# Thermal product loss in the series-resistance law for tungsten etching in chlorine

## Statement

In ion-assisted etching of a metal whose removal product carries $x$ halogen atoms per metal atom, the site balance gives

$$
nR_0=\frac{1}{\dfrac{1}{YJ_i}+\dfrac{x}{sJ_X}} .
$$

One assumption behind this law is that the halogenated product leaves by ion impact and not by thermal desorption. If the product also desorbs thermally with a first-order rate constant $k$, the law becomes

$$
nR=\frac{1}{\dfrac{1}{YJ_i+kN}+\dfrac{x}{sJ_X}},
$$

and the first correction, relative to $R_0$, is

$$
\delta=\frac{kN}{YJ_i}\,\theta_0,\qquad 
\theta_0=\frac{sJ_X}{sJ_X+xYJ_i}.
$$

For the tungsten–chlorine model specified below, with $x=$ 6 and a wafer at 250 K, $\delta$ is 0.0171 percent.

## Symbols and premises

- $n$ is the number density of metal atoms in the solid, and $R$ is the speed at which the surface recedes. Thus $nR$ is the flux of removed metal atoms.
- $J_i$ and $J_X$ are the fluxes of ions and halogen atoms onto the surface.
- $N$ is the areal density of surface metal sites, and $\theta$ is the fraction of them that carry a complete group of $x$ halogen atoms. Adsorbed halogen is counted in complete groups, so its areal density is $xN\theta$.
- $s$ is the probability that a halogen atom sticks on the bare surface. On the partly covered surface it is $s(1-\theta)$.
- $Y$ is the number of metal atoms removed per ion from a fully halogenated surface. On the partly covered surface it is $Y\theta$.
- Each removed metal atom takes $x$ halogen atoms with it and exposes a bare site. Bare metal atoms do not leave, the ions bring no halogen, and halogen has no other loss.
- The thermal rate constant is $k=\nu e^{-E/k_BT}$, with attempt frequency $\nu$, barrier $E$ and wafer temperature $T$.

Three fluxes of metal atoms shorten the algebra:

$$
A=YJ_i,\qquad B=\frac{sJ_X}{x},\qquad D=kN .
$$

## Where the assumption enters

The halogen balance, divided by $x$, reads

$$
N\frac{d\theta}{dt}=B(1-\theta)-A\theta-D\theta .
$$

The assumption is the step $D=0$. It acts in two places: it removes a loss term from this balance, and it removes the thermal part from the etch flux $nR=(A+D)\theta$.

## Proof

Since $A+B+D>0$, the coverage relaxes to the steady value

$$
\theta=\frac{B}{A+B+D}.
$$

The etch flux is therefore

$$
nR=\frac{(A+D)B}{A+B+D}=\frac{1}{\dfrac{1}{A+D}+\dfrac{1}{B}} .
$$

Thermal desorption thus acts in parallel with ion removal, and the halogen supply stays in series with both. The two resistances are equal at $sJ_X=x(YJ_i+kN)$. Setting $D=0$ returns $R_0$, the coverage $\theta_0=B/(A+B)$ and the crossover $sJ_X=xYJ_i$.

Subtracting the two laws gives

$$
nR-nR_0=\frac{DB^2}{(A+B)(A+B+D)}=D\,\theta_0\,\theta .
$$

To first order in $D$, $\theta$ may be replaced by $\theta_0$, so that $nR-nR_0\approx D\theta_0^2$. Division by $nR_0=A\theta_0$ gives $\delta=D\theta_0/A$, as stated. The full relative correction is

$$
\frac{R-R_0}{R_0}=\frac{\delta}{1+D/(A+B)},
$$

so for $D>0$ the first-order term is an upper bound.

The second factor of coverage has a direct meaning. Thermal desorption removes the flux $D\theta$, but it also lowers the coverage on which the ions act. The ion-driven flux falls by

$$
A(\theta_0-\theta)=D\theta\,(1-\theta_0).
$$

A fraction $1-\theta_0$ of the thermal flux is thus taken from the ion channel, and the fraction $\theta_0$ remains as a net gain. When halogen supply limits the rate, $\theta_0\to0$ and the net gain vanishes relative to the thermal flux.

## Size for tungsten in chlorine

The model uses these assumed parameters:

- ion flux $J_i=$ 5 × 10¹⁵ cm$^{-2}$ s$^{-1}$ and yield $Y=$ 0.5;
- chlorine-atom flux $J_X=$ 2 × 10¹⁷ cm$^{-2}$ s$^{-1}$ and sticking probability $s=$ 0.1;
- site density $N=$ 10¹⁵ cm$^{-2}$;
- attempt frequency $\nu=$ 10¹³ s$^{-1}$ and desorption barrier $E=$ 0.8 eV.

They give $\theta_0=$ 0.571 and an uncorrected etch flux $nR_0=$ 1.43 × 10¹⁵ cm$^{-2}$ s$^{-1}$. With the fluxes held fixed, the wafer temperature changes the correction as follows.

| $T$ (K) | $kN/(YJ_i)$ (percent) | First-order $\delta$ (percent) | Full correction (percent) |
|---:|---:|---:|---:|
| 250 | 0.0298 | 0.0171 | 0.0170 |
| 275 | 0.873 | 0.499 | 0.497 |
| 300 | 14.5 | 8.31 | 7.82 |
| 325 | 157 | 89.8 | 53.7 |

At 250 K the correction is below one part in a thousand. This bound holds for any chlorine supply at the same ion flux, because $\theta_0\le1$ implies $\delta\le kN/(YJ_i)$. At 325 K the first-order term exceeds the full correction by a factor of 1.67, and the full law is the one to use.

## How low the temperature must be

Let $\delta_c$ be the largest accepted relative correction, with $\delta_cYJ_i<\nu N\theta_0$. Solving $\delta=\delta_c$ for the temperature gives

$$
T_c=\frac{E}{k_B\ln\!\left(\dfrac{\nu N\theta_0}{\delta_c YJ_i}\right)} .
$$

Since $k$ rises with temperature, the correction is smaller than $\delta_c$ for $T<T_c$. For $\delta_c=$ 1 percent, the model gives $T_c=$ 281 K.

The first-order correction $\delta$ is compared with the full correction as the wafer temperature varies, with $J_i=$ 5 × 10¹⁵ cm$^{-2}$ s$^{-1}$, $J_X=$ 2 × 10¹⁷ cm$^{-2}$ s$^{-1}$ and $E=$ 0.8 eV held fixed. The two curves nearly coincide up to $T_c$, where they reach the tolerance $\delta_c=$ 1 percent. Well above $T_c$ they separate: the first-order term keeps rising steeply, while the full correction levels off as the chlorine supply limits the rate.

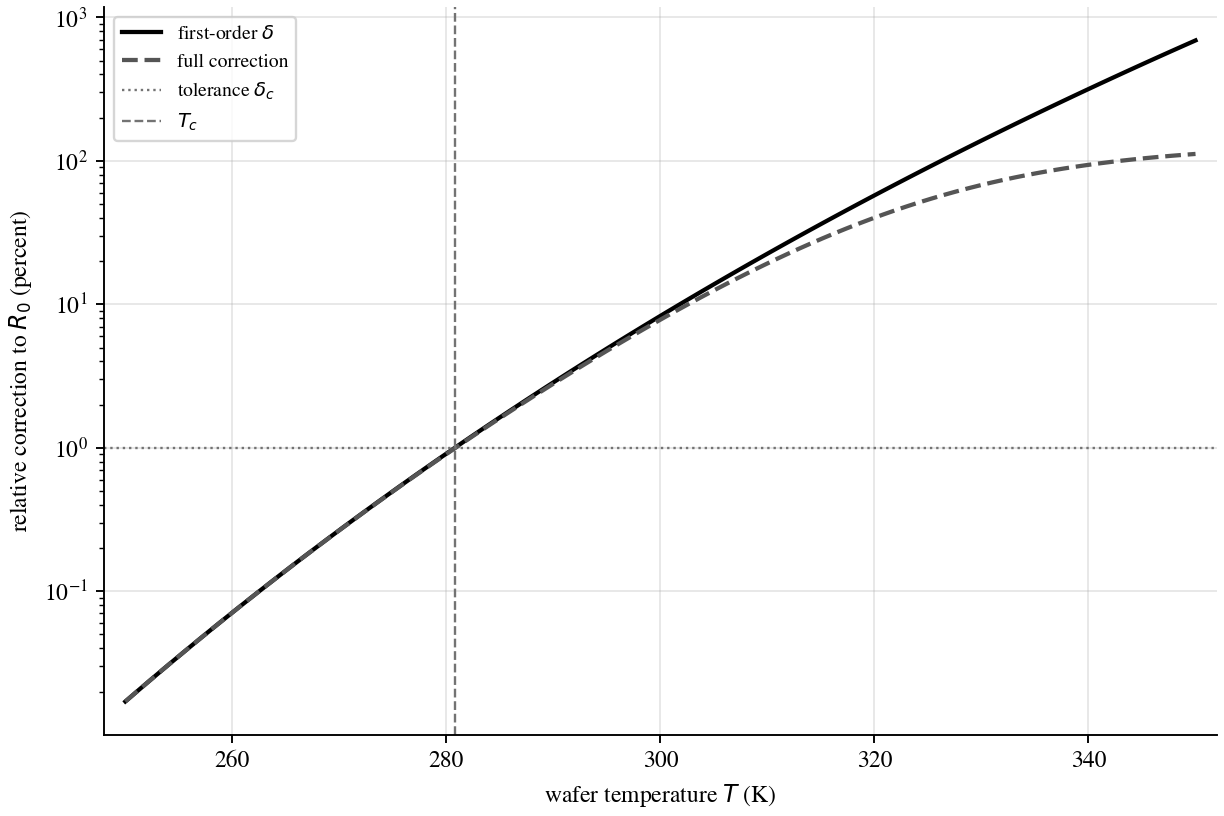

The same equation, solved for the barrier, shows how the result depends on the assumed $E$. At 250 K the correction stays below 1 percent for barriers above 0.712 eV. Lowering $E$ by $k_BT\ln 10$, which is 49.6 meV at this temperature, raises $\delta$ tenfold.

## Consequence for a sidewall

Consider a sidewall that receives no ions but has the same $k$ and $N$ as the floor, and a chlorine-atom flux $J_w>0$. The uncorrected law predicts no lateral etching. The corrected law gives

$$
nR_w=\frac{1}{\dfrac{1}{kN}+\dfrac{x}{sJ_w}}\approx kN ,
$$

where the last form is first order in $k$. To the same order, the ratio of lateral to vertical speed is

$$
\frac{R_w}{R}\approx\frac{kN}{nR_0}=\frac{\delta}{\theta_0^2}.
$$

In the model at 250 K this ratio is 0.0522 percent, which is 3.06 times the relative correction on the floor. A temperature limit set by lateral etching is therefore stricter than one set by the same relative tolerance on the vertical rate. It follows from replacing $\delta_c$ by $\theta_0^2$ times the accepted speed ratio in the formula for $T_c$.